# How many independent invariants does an ACE basis contain?

## 1. Premises and conventions

The atomic cluster expansion (ACE) describes the neighbourhood of an atom by the sums

$$A_{nlm}=\sum_j R_{nl}(r_j)\,Y_{lm}(\hat{\mathbf r}_j),\qquad m=-l,\dots,l .$$

Here $j$ runs over the neighbours, $\mathbf r_j$ points from the central atom to neighbour $j$, and $Y_{lm}$ are complex spherical harmonics with the Condon–Shortley phase. A pair $(n,l)$ is called a **channel**. The order $\nu$ is the number of factors $A$ in a product.

The derivation uses three premises.

1. $R_{nl}$ depends on distance alone. Under a rotation, the $2l+1$ components of a channel therefore mix like the $Y_{lm}$ and span the irreducible representation $V_l$. Under inversion each component is multiplied by $(-1)^l$.
2. The $A_{nlm}$ are treated as independent commuting variables. "Independent invariants" means linearly independent polynomials in these variables, with complex coefficients. A product of two lower-order invariants is thus counted at its own order.
3. Every finite-dimensional continuous representation of the rotation group SO(3) is a direct sum of irreducible representations $V_L$, $L=0,1,2,\dots$

The task is to fix a list of channels $(n_1,l_1),\dots,(n_\nu,l_\nu)$ and find the number $N$ of independent polynomials, built from products with one factor per entry, that are unchanged by all of O(3), that is, by rotations and inversion.

## 2. Inversion first

**Predict.** Take three different channels with $l=1$, equivalent to three vectors $\mathbf a,\mathbf b,\mathbf c$. The triple product $\mathbf a\cdot(\mathbf b\times\mathbf c)$ is unchanged by rotations. Does it belong in the basis?

It does not. Inversion reverses all three vectors and hence the sign of the triple product. In general, inversion multiplies every product in the list by the same number,

$$(-1)^{l_1+l_2+\cdots+l_\nu}.$$

If the sum of the $l_i$ is odd, an invariant polynomial $B$ must satisfy $B=-B$, so $B=0$ and $N=0$. If the sum is even, inversion imposes no further condition. From here on it suffices to count rotation invariants and to discard odd sums.

## 3. Counting invariants by counting weights

A rotation of the neighbourhood by $\alpha$ about the $z$ axis multiplies $A_{nlm}$ by $e^{im\alpha}$. A product is therefore multiplied by $e^{iM\alpha}$ with $M=\sum_i m_i$, its weight. Let $c_M$ be the number of distinct products of weight $M$.

**Predict.** Suppose the space of products contains $V_L$ exactly $n_L$ times. How can $n_0$, the number of invariants, be read off from the $c_M$?

Each copy of $V_L$ holds one state for every $M$ from $-L$ to $L$. Hence

$$c_0=\sum_{L\ge0}n_L,\qquad c_1=\sum_{L\ge1}n_L,\qquad n_0=c_0-c_1 .$$

Collect the weights in the character $X(z)=\sum_M c_M z^M$, and let $[z^0]$ denote the coefficient of $z^0$. Since $c_{-1}=c_1$,

$$n_0=[z^0]\,(1-z)\,X(z).$$

With $z=e^{i\theta}$ and $X(z)=X(1/z)$ the same coefficient is an integral,

$$n_0=\frac1\pi\int_0^\pi(1-\cos\theta)\,X(e^{i\theta})\,d\theta .$$

## 4. All channels different

If no channel is repeated, every choice of $m_1,\dots,m_\nu$ gives a different product. The products span the tensor product $V_{l_1}\otimes\cdots\otimes V_{l_\nu}$. The Clebsch–Gordan theorem states

$$V_a\otimes V_b=V_{|a-b|}\oplus V_{|a-b|+1}\oplus\cdots\oplus V_{a+b}.$$

The term $V_0$ occurs here if and only if $a=b$, and then once.

**Three factors.** Couple $l_1$ and $l_2$ to $L$, then couple $L$ with $l_3$. An invariant requires $L=l_3$. Each $L$ occurs once, so there is one rotation invariant if

$$|l_1-l_2|\le l_3\le l_1+l_2,$$

and none otherwise.

**Predict.** For four factors, couple $l_1,l_2$ to $L$ and $l_3,l_4$ to $L'$. What now plays the part of the triangle condition?

An invariant requires $L=L'$, and each common value contributes one. The common values are the integers from $\max(|l_1-l_2|,|l_3-l_4|)$ to $\min(l_1+l_2,l_3+l_4)$. For an even sum of the $l_i$,

$$N_4=\max\bigl[0,\ \min(l_1+l_2,\,l_3+l_4)-\max(|l_1-l_2|,\,|l_3-l_4|)+1\bigr].$$

The outer maximum covers the case in which the two ranges do not overlap. For an odd sum, $N_4$ is replaced by 0.

For four different channels with $l=1$ the formula gives 3. Three such invariants are

$$(\mathbf a\cdot\mathbf b)(\mathbf c\cdot\mathbf d),\quad(\mathbf a\cdot\mathbf c)(\mathbf b\cdot\mathbf d),\quad(\mathbf a\cdot\mathbf d)(\mathbf b\cdot\mathbf c).$$

They are independent: for $\mathbf a=\mathbf b=\hat{\mathbf x}$ and $\mathbf c=\mathbf d=\hat{\mathbf y}$ the first equals 1 and the others vanish, and the corresponding choices single out the second and the third.

## 5. Repeated channels

**Predict.** Set $\mathbf a=\mathbf b=\mathbf c=\mathbf d$ in the three invariants above. How many remain independent?

One remains, because all three become $(\mathbf a\cdot\mathbf a)^2$. The cause is commutation: $A_{nlm}A_{nlm'}$ and $A_{nlm'}A_{nlm}$ are the same product. If a channel occurs $k$ times, its products span the symmetric power $\mathrm{Sym}^kV_l$ instead of the full tensor power.

A product in $\mathrm{Sym}^kV_l$ is fixed by how often each $m$ occurs. Let $t$ count factors and $z$ count weight. Summing a geometric series for each $m$ gives

$$\sum_{k\ge0}t^k X_{l,k}(z)=\prod_{m=-l}^{l}\frac1{1-t z^m},$$

where $X_{l,k}$ is the character of $\mathrm{Sym}^kV_l$. Let the different channels $a$ in the list have angular index $l_a$ and occur $k_a$ times. Characters of different channels multiply, so the general count is

$$\boxed{N=\begin{cases}[z^0]\,(1-z)\displaystyle\prod_a X_{l_a,k_a}(z), & \sum_a k_al_a\ \text{even},\\ 0, & \sum_a k_al_a\ \text{odd}.\end{cases}}$$

**Two channels, each used twice.** Take $l=1$ for both. The six products in $\mathrm{Sym}^2V_1$ have weights $2,1,0,0,-1,-2$, so $\mathrm{Sym}^2V_1=V_0\oplus V_2$. Two such spaces share $L=0$ and $L=2$, which gives two invariants. The count for four $l=1$ factors is therefore 3, 2 or 1 for four different channels, two doubled channels or one channel used four times.

## 6. One channel repeated: two closed series

Let $H_l(t)=\sum_k h_k t^k$, where $h_k$ is the number of rotation invariants in $\mathrm{Sym}^kV_l$. Take $0<t<1$, so that the geometric series converge on $|z|=1$.

**The case $l=1$.** The definition gives

$$H_1(t)=\frac1{1-t}\,[z^0]\,\frac{1-z}{(1-tz)(1-t/z)} .$$

In the expansion of $1/[(1-tz)(1-t/z)]$, the coefficient of $z^0$ is $\sum_j t^{2j}=1/(1-t^2)$. The coefficient of $z^{-1}$ is $\sum_j t^{2j+1}=t/(1-t^2)$. Their difference is $(1-t)/(1-t^2)$, and hence

$$H_1(t)=\frac1{1-t^2}.$$

There is one invariant for each even $k$, namely $(\mathbf a\cdot\mathbf a)^{k/2}$, and none for odd $k$. The inversion condition removes nothing more.

**The case $l=2$.** Write the coefficient of $z^0$ as a contour integral over $|z|=1$:

$$H_2(t)=\frac1{2\pi i}\oint\frac{(1-z)\,z^2\,dz}{(1-t)(1-tz)(z-t)(1-tz^2)(z^2-t)} .$$

**Predict.** Which poles lie inside the unit circle?

They are $z=t$ and $z=\pm s$ with $s=\sqrt t$. The other poles, $1/t$ and $\pm1/s$, lie outside. The residues are

$$\mathrm{Res}_{z=t}=-\frac{t}{(1-t)(1-t^2)(1-t^3)},\qquad
\mathrm{Res}_{z=\pm s}=\frac1{2(1-t)(1-t^2)(1\mp s^3)} .$$

Because $\tfrac12\left[\frac1{1-s^3}+\frac1{1+s^3}\right]=\frac1{1-s^6}=\frac1{1-t^3}$, the sum of all three residues is

$$H_2(t)=\frac{1-t}{(1-t)(1-t^2)(1-t^3)}=\frac1{(1-t^2)(1-t^3)} .$$

Inversion leaves $l=2$ components unchanged, so this is also the O(3) count. At $k=4$ the equation $2p+3q=4$ has one solution in non-negative integers, $p=2$, $q=0$. One invariant remains, whereas four different $l=2$ channels have 5.

## 7. Why three factors lose nothing

**Predict.** Repetition reduced the count at $\nu=4$. Does it reduce the count at $\nu=3$ once odd sums have been discarded?

For three factors the rotation invariant can be written with a Wigner 3j symbol,

$$B=\sum_{m_1m_2m_3}\begin{pmatrix}l_1&l_2&l_3\\m_1&m_2&m_3\end{pmatrix}A_{n_1l_1m_1}A_{n_2l_2m_2}A_{n_3l_3m_3}.$$

Exchanging two columns of the symbol multiplies it by $(-1)^{l_1+l_2+l_3}$. For an even sum this factor is $+1$. If two or three channels coincide, terms that give the same product then have equal coefficients and add without cancelling. Thus $B\ne0$.

Nor can there be more than one invariant, because the symmetric tensors form a subspace of the tensor product, which contains one. The rule for $\nu=3$ is therefore:

> Each unordered list of three channels, repetitions allowed, has one invariant if $l_1+l_2+l_3$ is even and the triangle condition holds. Otherwise it has none.

Different unordered lists contain different products, so their invariants are independent of one another.

## 8. The complete third-order basis for $l_{\max}=4$

Order the angular indices as $l_1\le l_2\le l_3\le4$. The triangle condition becomes $l_3\le l_1+l_2$. With the even-sum condition, the allowed triples are:

| $l_1$ | allowed $(l_1,l_2,l_3)$ |
|---|---|
| 0 | (0,0,0), (0,1,1), (0,2,2), (0,3,3), (0,4,4) |
| 1 | (1,1,2), (1,2,3), (1,3,4) |
| 2 | (2,2,2), (2,2,4), (2,3,3), (2,4,4) |
| 3 | (3,3,4) |
| 4 | (4,4,4) |

These are 14 triples. Now let every $l$ have the same number $n_{\max}$ of radial functions, abbreviated $q$.

**Predict.** In how many ways can radial indices be attached to (1,2,3), to (1,1,2) and to (2,2,2)?

Equal $l$ values carry an unordered selection of radial indices, with repetition allowed. This gives three classes:

| Class | Number of triples | Radial choices per triple |
|---|---|---|
| all $l$ different | 2 | $q^3$ |
| two $l$ equal | 9 | $q\cdot q(q+1)/2$ |
| all $l$ equal | 3 | $q(q+1)(q+2)/6$ |

Adding the classes,

$$N^{(3)}=2q^3+\tfrac92q^2(q+1)+\tfrac12q(q+1)(q+2)=7q^3+6q^2+q .$$

The lower orders follow from the same rules. At $\nu=1$ an invariant requires $l=0$, so $N^{(1)}=q$. At $\nu=2$ it requires $l_1=l_2=l$, and the invariant is $\sum_m(-1)^mA_{nlm}A_{n'l,-m}$. This is symmetric in $n$ and $n'$ and does not vanish for $n=n'$. Each of the five $l$ values therefore contributes one invariant per unordered pair of radial indices:

$$N^{(2)}=\tfrac52q(q+1).$$

## 9. Numerical illustration: a basis for Cu

Elemental Cu has one chemical species, so a channel needs no species label and the formulas above apply as they stand. Take $l_{\max}=$ 4 and an assumed number of radial functions $n_{\max}=$ 5 for every $l$.

**Predict.** Which class of triples contributes most at third order?

| Contribution | Number of invariants |
|---|---|
| $\nu=3$, all $l$ different | 250 |
| $\nu=3$, two $l$ equal | 675 |
| $\nu=3$, all $l$ equal | 105 |
| $\nu=3$, total | 1030 |
| $\nu=2$ | 75 |
| $\nu=1$ | 5 |

The class with two equal $l$ values contributes most. Before symmetry is imposed, the $(l_{\max}+1)^2n_{\max}=$ 125 variables $A_{nlm}$ form $\binom{(l_{\max}+1)^2n_{\max}+2}{3}=$ 333375 different third-order products. Invariance under O(3) reduces these to 1030 independent functions. A linear model for Cu with one coefficient per invariant of orders 1 to 3 thus has **1110 coefficients** for this assumed radial basis.

The reduction from third-order products to invariants can be followed for other sizes of the radial basis: the figure shows both numbers, together with the invariants of orders 1 and 2, against $n_{\max}$ at fixed $l_{\max}=$ 4. Only whole values of $n_{\max}$ have a meaning, and the curves join them. On the logarithmic axes the two third-order curves lie far apart but rise almost in parallel, so symmetry removes most of the products without changing the cubic growth, while the invariants of lower order grow more slowly.

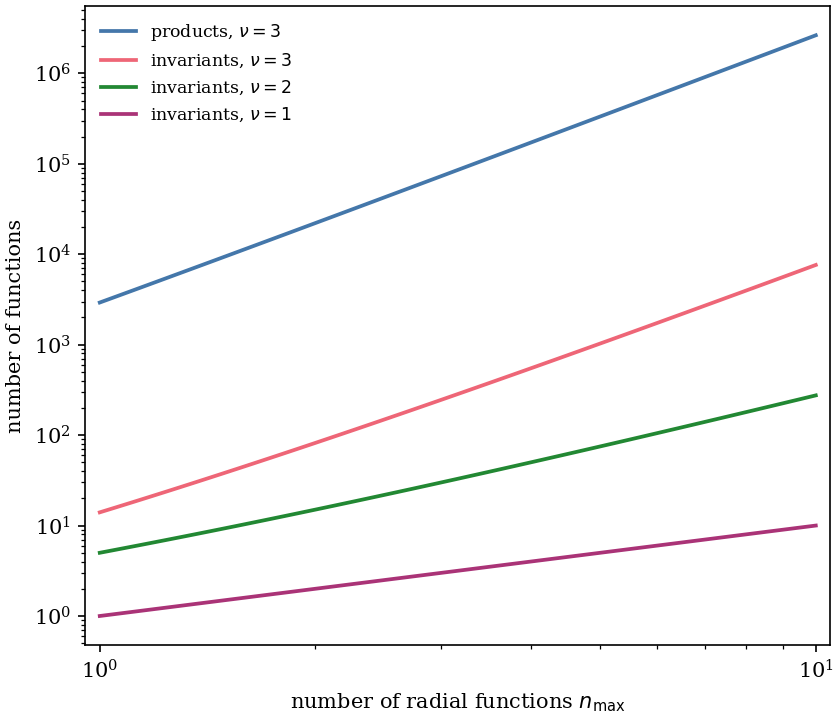

